\section*{Fierz rearrangement and the exchange term of a contact interaction}

\subsection*{Conventions}

A contact product is a product of two Dirac bilinears whose four spinors are taken at one point. A Fierz rearrangement expresses it through contact products in which the spinors are paired the other way. We work in four space-time dimensions with the metric $\eta^{\mu\nu}=\mathrm{diag}(1,-1,-1,-1)$, sum over repeated Greek indices unless we say otherwise, and define
\begin{equation}
\{\gamma^\mu,\gamma^\nu\}=2\eta^{\mu\nu},\qquad
\gamma^5=\mathrm{i}\gamma^0\gamma^1\gamma^2\gamma^3,\qquad
\sigma^{\mu\nu}=\frac{\mathrm{i}}{2}[\gamma^\mu,\gamma^\nu],\qquad
\bar\psi=\psi^\dagger\gamma^0 .
\end{equation}
Where components are needed we use the Dirac representation, written in $2\times2$ blocks with the Pauli matrices $\boldsymbol\sigma$:
\begin{equation}
\beta=\gamma^0=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad
\boldsymbol\alpha=\gamma^0\boldsymbol\gamma=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad
\gamma^5=\begin{pmatrix}0&1\\1&0\end{pmatrix}.
\label{eq:rep}
\end{equation}
For two $4\times4$ matrices $M$ and $N$ our notation for a contact product is
\begin{equation}
(M\otimes N)[12;34]=(\bar\psi_1M\psi_2)(\bar\psi_3N\psi_4).
\end{equation}
The crossed pairing $[14;32]$ follows by interchanging $\psi_2$ and $\psi_4$. Spinor components are commuting complex numbers, as the components of orbitals are, except where Problem 4 treats anticommuting ones.

\subsection*{Problem 1. Completeness of the sixteen matrices}

Sort sixteen matrices $\Gamma^B$ into five classes $k=0,\dots,4$, and let $\Gamma_B$ denote the inverse of $\Gamma^B$:
\begin{center}
\begin{tabular}{clccc}
$k$ & name & $\Gamma^B$ & $\Gamma_B$ & number\\ \hline
0 & scalar & $1$ & $1$ & 1\\
1 & vector & $\gamma^\mu$ & $\gamma_\mu$ & 4\\
2 & tensor & $\sigma^{\mu\nu}$, $\mu<\nu$ & $\sigma_{\mu\nu}$ & 6\\
3 & axial vector & $\gamma^\mu\gamma^5$ & $-\gamma_\mu\gamma^5$ & 4\\
4 & pseudoscalar & $\gamma^5$ & $\gamma^5$ & 1
\end{tabular}
\end{center}
Confirm the inverses, show that $\mathrm{tr}(\Gamma^B\Gamma_C)=4\delta^B_C$, and prove that, with spinor indices $a,b,c,d$,
\begin{equation}
\delta_{ab}\,\delta_{cd}=\frac14\sum_C(\Gamma^C)_{ad}\,(\Gamma_C)_{cb}.
\label{eq:complete}
\end{equation}

\paragraph{Solution.}
For fixed $\mu$, without summation, $\gamma^\mu\gamma_\mu=1$. The inverses follow from this, from $(\gamma^5)^2=1$, and from $\sigma^{\mu\nu}=\mathrm{i}\gamma^\mu\gamma^\nu$ for $\mu\ne\nu$. The minus sign in class 3 arises because $\gamma^5$ anticommutes with $\gamma_\mu$.

Up to a phase, a matrix of class $k$ is a product of $k$ different gamma matrices; in class 3 the factor $\gamma^\mu$ cancels its partner inside $\gamma^5$. We can therefore identify the label of a matrix with the subset of $\{0,1,2,3\}$ that occurs in the product. Moving one $\gamma^\mu$ through a matrix $\Gamma^C$ of class $l$ gives one minus sign for each factor different from $\gamma^\mu$. Without summation over $\mu$,
\begin{equation}
\gamma^\mu\,\Gamma^C\,\gamma_\mu=
\begin{cases}(-1)^{l-1}\,\Gamma^C,&\mu\in C,\\ (-1)^{l}\,\Gamma^C,&\mu\notin C.\end{cases}
\label{eq:sign}
\end{equation}
For $l=2$ or $4$ choose $\mu$ inside $C$, and for $l=1$ or $3$ choose it outside. In each case $\Gamma^C$ is similar to $-\Gamma^C$, so its trace vanishes. For $B\ne C$ the product $\Gamma^B\Gamma_C$ is a multiple of one of these fifteen traceless matrices, and for $B=C$ it is the unit matrix. This proves the trace relation.

The trace relation makes the sixteen matrices linearly independent: multiplying a vanishing combination by $\Gamma_C$ and taking the trace isolates the coefficient of $\Gamma^C$. They are thus a basis of the sixteen-dimensional space of $4\times4$ matrices, and any $M$ has the expansion
\begin{equation}
M=\frac14\sum_C\mathrm{tr}(M\Gamma_C)\,\Gamma^C .
\end{equation}
Take the element $ad$ of this equation and compare the coefficients of $M_{bc}$ on both sides. The result is \eqref{eq:complete}.

\subsection*{Problem 2. Contraction over a class}

Show that for $\Gamma^C$ in class $l$
\begin{equation}
\sum_{B\ \mathrm{in\ class}\ k}\Gamma^B\,\Gamma^C\,\Gamma_B=f_{kl}\,\Gamma^C ,
\label{eq:contract}
\end{equation}
with the same number $f_{kl}$ for every member of class $l$, and find these numbers.

\paragraph{Solution.}
The phase of $\Gamma^B$ cancels against that of its inverse. Each term of \eqref{eq:contract} is therefore $\Gamma^C$ times a product of the signs in \eqref{eq:sign}, one for each index in $B$. Of the four available indices, $l$ carry the sign $(-1)^{l-1}$ and $4-l$ carry the sign $(-1)^l$. These counts depend on $C$ through $l$ alone.

The sum runs over all ways of choosing $k$ of the four indices. It is the coefficient of $x^k$ in a product with one factor $1\pm x$ for each index:
\begin{equation}
\sum_{k=0}^4f_{kl}\,x^k=\bigl[1-(-1)^lx\bigr]^{l}\,\bigl[1+(-1)^lx\bigr]^{4-l}.
\end{equation}
For $l=0,\dots,4$ the right side is $(1+x)^4$, $(1+x)(1-x)^3$, $(1-x^2)^2$, $(1+x)^3(1-x)$ and $(1-x)^4$. Their coefficients fill the columns of
\begin{equation}
f=\begin{pmatrix}
1&1&1&1&1\\
4&-2&0&2&-4\\
6&0&-2&0&6\\
4&2&0&-2&-4\\
1&-1&1&-1&1
\end{pmatrix}.
\label{eq:f}
\end{equation}
Rows and columns are numbered from 0. Row 1 contains, for example, $\gamma^\mu\gamma^\nu\gamma_\mu=-2\gamma^\nu$ and $\gamma^\mu\sigma^{\nu\rho}\gamma_\mu=0$.

\subsection*{Problem 3. The crossing matrix}

Define $(O_0,\dots,O_4)=(S,V,T,A,P)$ by
\begin{equation}
\begin{aligned}
S&=1\otimes1,& V&=\gamma^\mu\otimes\gamma_\mu,& T&=\tfrac12\,\sigma^{\mu\nu}\otimes\sigma_{\mu\nu},\\
A&=\gamma^\mu\gamma^5\otimes\gamma_\mu\gamma^5,& P&=\gamma^5\otimes\gamma^5. &&
\end{aligned}
\label{eq:five}
\end{equation}
Each contracts two bilinears of the same transformation type, so the five contact products are invariant under proper orthochronous Lorentz transformations and under parity. Find the $5\times5$ matrix $F$ in
\begin{equation}
O_k[12;34]=\sum_{l=0}^4F_{kl}\,O_l[14;32],
\label{eq:fierz}
\end{equation}
and write out the vector row.

\paragraph{Solution.}
Multiply \eqref{eq:complete} by $(\bar\psi_1M)_a(\psi_2)_b(\bar\psi_3)_c(N\psi_4)_d$ and sum over the four indices. The components commute, so they can be regrouped without a sign:
\begin{equation}
(\bar\psi_1M\psi_2)(\bar\psi_3N\psi_4)=\frac14\sum_C(\bar\psi_1M\Gamma^CN\psi_4)(\bar\psi_3\Gamma_C\psi_2).
\label{eq:general}
\end{equation}
The table of Problem 1 relates the sums over a class to the products \eqref{eq:five}:
\begin{equation}
\sum_{B\ \mathrm{in\ class}\ k}\Gamma^B\otimes\Gamma_B=\epsilon_kO_k,\qquad
(\epsilon_0,\dots,\epsilon_4)=(1,1,1,-1,1).
\label{eq:classsum}
\end{equation}
The factor $\frac12$ in $T$ compensates for counting each pair $\mu<\nu$ twice. Now put $M=\Gamma^B$ and $N=\Gamma_B$ in \eqref{eq:general} and sum over class $k$. The left side becomes $\epsilon_kO_k[12;34]$. By \eqref{eq:contract} and \eqref{eq:classsum} the right side becomes $\frac14\sum_lf_{kl}\epsilon_lO_l[14;32]$. Hence $F_{kl}=\frac14\epsilon_kf_{kl}\epsilon_l$, and \eqref{eq:f} gives
\begin{equation}
F=\frac14\begin{pmatrix}
1&1&1&-1&1\\
4&-2&0&-2&-4\\
6&0&-2&0&6\\
-4&-2&0&-2&4\\
1&-1&1&1&1
\end{pmatrix}
\label{eq:F}
\end{equation}
in the order $S,V,T,A,P$. The vector row reads
\begin{equation}
\begin{aligned}
(\bar\psi_1\gamma^\mu\psi_2)(\bar\psi_3\gamma_\mu\psi_4)
=\Bigl\{&1\otimes1-\tfrac12\,\gamma^\mu\otimes\gamma_\mu\\
&-\tfrac12\,\gamma^\mu\gamma^5\otimes\gamma_\mu\gamma^5-\gamma^5\otimes\gamma^5\Bigr\}[14;32].
\end{aligned}
\label{eq:vector}
\end{equation}
The tensor product is absent because $f_{12}=0$.

To check the signs by hand, take all four spinors equal to $(1,0,0,0)^{\mathrm T}$. The bilinears of $1$, $\gamma^0$, $\sigma^{12}$ and $\gamma^3\gamma^5$ then equal 1 and the others vanish, so $(S,V,T,A,P)=(1,1,1,-1,0)$. The two pairings coincide for equal spinors, and \eqref{eq:F} does map this column onto itself.

\subsection*{Problem 4. Crossing twice, and Fermi statistics}

Prove that $F^2=1$ and find the combinations of the five products that are even or odd under crossing. How many independent combinations contribute to the antisymmetrised product $O[12;34]-O[14;32]$? What replaces \eqref{eq:fierz} for anticommuting spinors?

\paragraph{Solution.}
Equation \eqref{eq:fierz} holds for arbitrary spinors, so it also holds with $\psi_2$ and $\psi_4$ interchanged. Inserting that version into the original gives
\begin{equation}
O_k[12;34]=\sum_{l=0}^4(F^2)_{kl}\,O_l[12;34].
\end{equation}
The products $\Gamma^B\otimes\Gamma_C$ are linearly independent, and the five $O_k$ are built from disjoint sets of them. The $O_k$ are therefore independent too, and comparison of coefficients yields
\begin{equation}
F^2=1 .
\end{equation}
The eigenvalues of $F$ are thus $\pm1$. Since $\mathrm{tr}\,F=-1$, two of them are $+1$ and three are $-1$.

Let an arrow lead from a combination in the pairing $[12;34]$ to its equal in the pairing $[14;32]$. Adding and subtracting rows of \eqref{eq:F} splits the problem into two blocks of size two and one of size one:
\begin{equation}
\begin{aligned}
S+P&\to\tfrac12(S+P)+\tfrac12T, & T&\to\tfrac32(S+P)-\tfrac12T,\\
S-P&\to\tfrac12(V-A), & V-A&\to2(S-P),\\
V+A&\to-(V+A). &&
\end{aligned}
\end{equation}
Diagonalising the blocks gives
\begin{equation}
\begin{aligned}
\text{even:}&\quad 3(S+P)+T,\qquad 2(S-P)+(V-A);\\
\text{odd:}&\quad S+P-T,\qquad 2(S-P)-(V-A),\qquad V+A .
\end{aligned}
\end{equation}
In the antisymmetrised product the even combinations cancel and the odd ones are doubled. Two-particle matrix elements between Slater determinants are antisymmetrised in this way. For one species of fermion, the five contact couplings therefore act through three independent combinations.

For anticommuting components, the step to \eqref{eq:general} turns the order $1,2,3,4$ into $1,4,3,2$. This permutation is odd, so $F$ in \eqref{eq:fierz} is replaced by $-F$. In the remaining problems we use commuting orbitals with the matrix $F$, and the Fermi sign enters through the determinant.

\subsection*{Problem 5. Exchange as a local term}

In Dirac--Hartree--Fock theory the state is one Slater determinant of orthonormal electron orbitals $\psi_i$; negative-energy states are left out of all orbital sums. Add to the Dirac--Coulomb Hamiltonian the model pair interaction
\begin{equation}
W=\delta^3(\mathbf r_1-\mathbf r_2)\sum_kg_k\,(\gamma^0\otimes\gamma^0)\,O_k ,
\end{equation}
where the real couplings $g_k$ have the dimension of energy times volume and the two factors of each product act on the two electrons. Express its exchange energy through local densities. Then find its contribution to the Fock operator for a vector coupling, $g_1=g$ with all other $g_k$ zero, for which
\begin{equation}
W=g\,\delta^3(\mathbf r_1-\mathbf r_2)\,(1-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2).
\label{eq:W}
\end{equation}

\paragraph{Solution.}
By the Slater--Condon rules, the expectation value of $W$ is the sum of a direct (Hartree) term and an exchange term. The factors $\gamma^0$ turn each $\psi^\dagger$ into $\bar\psi$, and the delta function puts all four orbitals at one point:
\begin{equation}
\begin{aligned}
E_{\mathrm H}&=\frac12\sum_kg_k\int d^3r\sum_{i,j}O_k[ii;jj],\\
E_{\mathrm x}&=-\frac12\sum_kg_k\int d^3r\sum_{i,j}O_k[ij;ji].
\end{aligned}
\label{eq:SC}
\end{equation}
The sums run over occupied orbitals and include $i=j$, since those terms cancel between the two lines. Crossing turns $[ij;ji]$ into $[ii;jj]$. With $D_l=\sum_{i,j}O_l[ii;jj]$, equation \eqref{eq:fierz} gives
\begin{equation}
E_{\mathrm H}=\frac12\sum_kg_k\int D_k\,d^3r,\qquad
E_{\mathrm x}=-\frac12\sum_{k,l}g_kF_{kl}\int D_l\,d^3r .
\end{equation}
The exchange term thus has the form of a direct term with the couplings $-\sum_kg_kF_{kl}$.

In each $D_l$ the double sum factorises into two single sums. For the vector coupling we need the densities
\begin{equation}
s=\sum_i\bar\psi_i\psi_i,\quad
J^\mu=\sum_i\bar\psi_i\gamma^\mu\psi_i,\quad
J_5^\mu=\sum_i\bar\psi_i\gamma^\mu\gamma^5\psi_i,\quad
p=\sum_i\bar\psi_i\gamma^5\psi_i ,
\end{equation}
where $J^0=n$ is the electron number density. Equation \eqref{eq:vector} then gives
\begin{equation}
\begin{aligned}
E_{\mathrm H}&=\frac g2\int J^\mu J_\mu\,d^3r,\\
E_{\mathrm x}&=-\frac g2\int\Bigl(s^2-\tfrac12J^\mu J_\mu-\tfrac12J_5^\mu J_{5\mu}-p^2\Bigr)d^3r .
\end{aligned}
\label{eq:Ex}
\end{equation}
The Fock operator follows by varying the energy with respect to $\psi_i^\dagger$. Each density enters quadratically, which cancels the prefactor $\frac12$, and the contact interaction contributes $U_{\mathrm H}+U_{\mathrm x}$ with
\begin{equation}
\begin{aligned}
U_{\mathrm H}&=g\,\gamma^0\gamma^\mu J_\mu,\\
U_{\mathrm x}&=-g\,\gamma^0\Bigl(s-\tfrac12\gamma^\mu J_\mu-\tfrac12\gamma^\mu\gamma^5J_{5\mu}-\gamma^5p\Bigr).
\end{aligned}
\label{eq:U}
\end{equation}
The exchange operator is a $4\times4$ matrix function of position, the same for every orbital.

\subsection*{Problem 6. The closed $1s^2$ shell}

The two electrons of a Li$^+$-like ion occupy the orbitals
\begin{equation}
\psi_m=\frac1{\sqrt{4\pi}}\begin{pmatrix}u(r)\,\chi_m\\ \mathrm{i}\,v(r)\,\sigma_r\,\chi_m\end{pmatrix},\qquad
\int_0^\infty(u^2+v^2)\,r^2dr=1 ,
\label{eq:orb}
\end{equation}
with $m=\pm\frac12$. Here $\sigma_r=\boldsymbol\sigma\cdot\hat{\mathbf r}$, the $\chi_m$ are orthonormal constant two-spinors, and the real radial functions $u$ and $v$ are common to both orbitals. Evaluate \eqref{eq:Ex} and \eqref{eq:U} for any such $u$ and $v$ with finite $\int n^2d^3r$, and check the exchange energy without the rearrangement.

\paragraph{Solution.}
The sum over $m$ is a trace over two-spinor indices. With $\sigma_r^2=1$ and the blocks \eqref{eq:rep},
\begin{equation}
n=\frac{u^2+v^2}{2\pi},\qquad s=\frac{u^2-v^2}{2\pi}.
\label{eq:ns}
\end{equation}
The spatial current $\mathbf J$ is proportional to the trace of the commutator $[\boldsymbol\sigma,\sigma_r]$. The densities $J_5^0$ and $p$ consist of terms proportional to $\mathrm{tr}\,\sigma_r$, and $\mathbf J_5$ consists of terms proportional to $\mathrm{tr}\,\boldsymbol\sigma$ and $\mathrm{tr}(\sigma_r\boldsymbol\sigma\sigma_r)$. All these traces vanish, which leaves
\begin{equation}
E_{\mathrm H}=\frac g2\int n^2\,d^3r,\qquad
E_{\mathrm x}=-\frac g2\int\Bigl(s^2-\tfrac12n^2\Bigr)d^3r ,
\label{eq:shell}
\end{equation}
\begin{equation}
U_{\mathrm H}=g\,n,\qquad U_{\mathrm x}=g\Bigl(\tfrac12n-\beta s\Bigr).
\label{eq:Ushell}
\end{equation}
Exchange thus generates a scalar potential $-gs$, which multiplies $\beta$ as the rest energy does, although the interaction is of vector type. In the Dirac--Hartree--Fock equations the upper component feels the total contact potential $g(\frac32n-s)$ and the lower component feels $g(\frac32n+s)$.

For the check we return to \eqref{eq:SC}, which requires the transition densities. With $[\boldsymbol\sigma,\sigma_r]=2\mathrm{i}\,\hat{\mathbf r}\times\boldsymbol\sigma$ they are
\begin{equation}
\psi_m^\dagger\psi_{m'}=\frac n2\,\delta_{mm'},\qquad
\psi_m^\dagger\boldsymbol\alpha\,\psi_{m'}=-\frac{uv}{2\pi}\,\chi_m^\dagger(\hat{\mathbf r}\times\boldsymbol\sigma)\chi_{m'} .
\end{equation}
The vector $\hat{\mathbf r}\times\boldsymbol\sigma$ has two transverse components, each squaring to the unit matrix, so $\mathrm{tr}(\hat{\mathbf r}\times\boldsymbol\sigma)^2=4$. Therefore
\begin{equation}
\sum_{m,m'}V[mm';m'm]=\frac{n^2}{2}-\frac{u^2v^2}{\pi^2}.
\label{eq:direct}
\end{equation}
By \eqref{eq:ns}, $u^2v^2/\pi^2=n^2-s^2$, so the right side equals $s^2-\frac12n^2$, in agreement with \eqref{eq:shell}. The first term of \eqref{eq:direct} comes from the unit matrix in \eqref{eq:W} and cancels half of the direct energy. The second comes from $\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2$: the total current of the shell vanishes, but the transition currents do not.

\subsection*{Problem 7. Contact exchange in Li$^+$-like ions}

Model the orbitals of a two-electron ion of nuclear charge number $Z$ by the $1s$ Dirac orbitals of a fixed point charge $\zeta=Z-Z_{\mathrm s}$, with an assumed screening constant $Z_{\mathrm s}=0.3$. Take the interaction \eqref{eq:W} with an assumed coupling $g=0.001$~meV\,\AA$^3$. Hold the orbitals fixed, so that the contact energy is of first order in $g$. Find $E_{\mathrm H}$ and $E_{\mathrm x}$ in closed form, and evaluate them for the two-electron ions of Li, Si, Cu, W and Bi.

\paragraph{Solution.}
Let $\alpha$ be the fine-structure constant, $m_e$ the electron mass, $a_0=\hbar/(m_ec\alpha)$ the Bohr radius, and $z=\zeta\alpha<1$. The orbitals are eigenfunctions of $c\,\boldsymbol\alpha\cdot(-\mathrm{i}\hbar\nabla)+\beta m_ec^2-z\hbar c/r$ with eigenvalue $\varepsilon$. We use $\boldsymbol\sigma\cdot\nabla(u\chi_m)=u'\sigma_r\chi_m$ and $\boldsymbol\sigma\cdot\nabla(v\sigma_r\chi_m)=(v'+2v/r)\chi_m$, where a prime denotes $d/dr$. The form \eqref{eq:orb} then leads to
\begin{equation}
\begin{aligned}
\Bigl(\varepsilon-m_ec^2+\frac{z\hbar c}{r}\Bigr)u&=\hbar c\Bigl(v'+\frac{2v}{r}\Bigr),\\
\Bigl(\varepsilon+m_ec^2+\frac{z\hbar c}{r}\Bigr)v&=-\hbar c\,u' .
\end{aligned}
\end{equation}
Insert the nodeless functions $u\propto r^{w-1}e^{-\zeta r/a_0}$ and $v=qu$ with a constant $q$. The terms in $1/r$ require $z=q(1+w)$ and $zq=1-w$, and the constant terms fix $\varepsilon$. The solution with positive $w$ is
\begin{equation}
w=\sqrt{1-z^2},\qquad q=\frac{z}{1+w},\qquad \varepsilon=w\,m_ec^2 .
\end{equation}
Since $q^2=(1-w)/(1+w)$, the two densities \eqref{eq:ns} have a constant ratio:
\begin{equation}
\frac sn=\frac{1-q^2}{1+q^2}=w .
\end{equation}
The exchange integrand in \eqref{eq:shell} becomes $(w^2-\frac12)n^2=(\frac12-z^2)n^2$, and the exchange potential \eqref{eq:Ushell} becomes $U_{\mathrm x}=gn(\frac12-w\beta)$.

Both energies now follow from one radial integral. With $x=2\zeta r/a_0$ and Euler's gamma function $\Gamma$, the density normalised to two electrons is
\begin{equation}
n=\Bigl(\frac{2\zeta}{a_0}\Bigr)^3\frac{x^{2w-2}e^{-x}}{2\pi\,\Gamma(2w+1)} .
\end{equation}
For $w>\frac14$ the integral $\int_0^\infty x^{4w-2}e^{-2x}dx$ converges and equals $2^{1-4w}\,\Gamma(4w-1)$. Hence
\begin{equation}
\int n^2\,d^3r=\frac{\zeta^3}{2\pi a_0^3}\,R,\qquad
R=\frac{2^{5-4w}\,\Gamma(4w-1)}{\Gamma(2w+1)^2},
\end{equation}
and the energies are
\begin{equation}
E_{\mathrm H}=\frac{g\,\zeta^3R}{4\pi a_0^3},\qquad
E_{\mathrm x}=-\Bigl(\frac12-z^2\Bigr)E_{\mathrm H},\qquad
E_{\mathrm H}+E_{\mathrm x}=\Bigl(\frac12+z^2\Bigr)E_{\mathrm H}.
\label{eq:final}
\end{equation}
In the nonrelativistic limit, $z\to0$ at fixed $\zeta$ and $a_0$, we have $w\to1$ and $R\to1$. Exchange then removes half of the direct energy, and the sum tends to $g\zeta^3/(8\pi a_0^3)$. At finite $z$ the sum is this value multiplied by $R\,(1+2z^2)$.

The smallest $w$ among the five ions is that of Bi, $w=0.797$, so the convergence condition holds for all of them. Equation \eqref{eq:final} gives the following values, which belong to the model with the assumed $g$ and $Z_{\mathrm s}$.
\begin{center}
\begin{tabular}{lcccccc}
element & $Z$ & $z$ & $R$ & $E_{\mathrm H}$ (meV) & $E_{\mathrm x}$ (meV) & $E_{\mathrm x}/E_{\mathrm H}$\\ \hline
Li & 3 & $0.0197$ & $1.0005$ & $0.01058$ & $-0.00528$ & $-0.4996$\\
Si & 14 & $0.1000$ & $1.0140$ & $1.40$ & $-0.686$ & $-0.4900$\\
Cu & 29 & $0.2094$ & $1.0643$ & $13.5$ & $-6.16$ & $-0.4561$\\
W & 74 & $0.5378$ & $1.6154$ & $347$ & $-73.2$ & $-0.2108$\\
Bi & 83 & $0.6035$ & $1.8951$ & $576$ & $-78.2$ & $-0.1358$
\end{tabular}
\end{center}
All five ions have $z^2<\frac12$, so the exchange energy is negative for a repulsive coupling. The last column is independent of $g$. Its magnitude falls with increasing $Z$ because the lower component reduces the scalar density $s=wn$ relative to the number density, and these two densities enter the vector row \eqref{eq:vector} with opposite signs. Exchange cancels 49.96\,\% of the direct contact energy in Li$^+$ and 13.6\,\% in two-electron Bi. The total contact energy is $1.0013$ times its nonrelativistic value in Li$^+$ and $3.28$ times that value in two-electron Bi.

The exchange energy changes sign beyond Bi, at $z^2=\frac12$ or $Z=97.2$, where the total contact energy rises above the direct one. The figure shows the three energies \eqref{eq:final} against a continuous $Z$ at fixed $Z_{\mathrm s}=0.3$, each divided by the nonrelativistic direct energy $g\zeta^3/(4\pi a_0^3)$ so that $g$ drops out. At small $Z$ the direct, exchange and total curves approach their nonrelativistic values $1$, $-\frac12$ and $\frac12$.

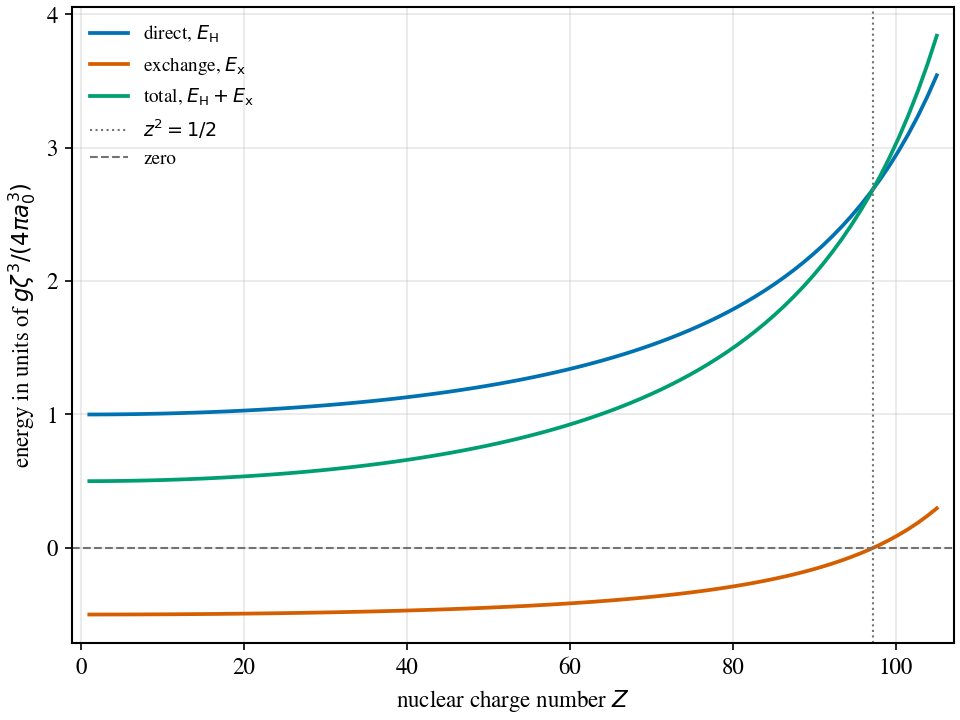

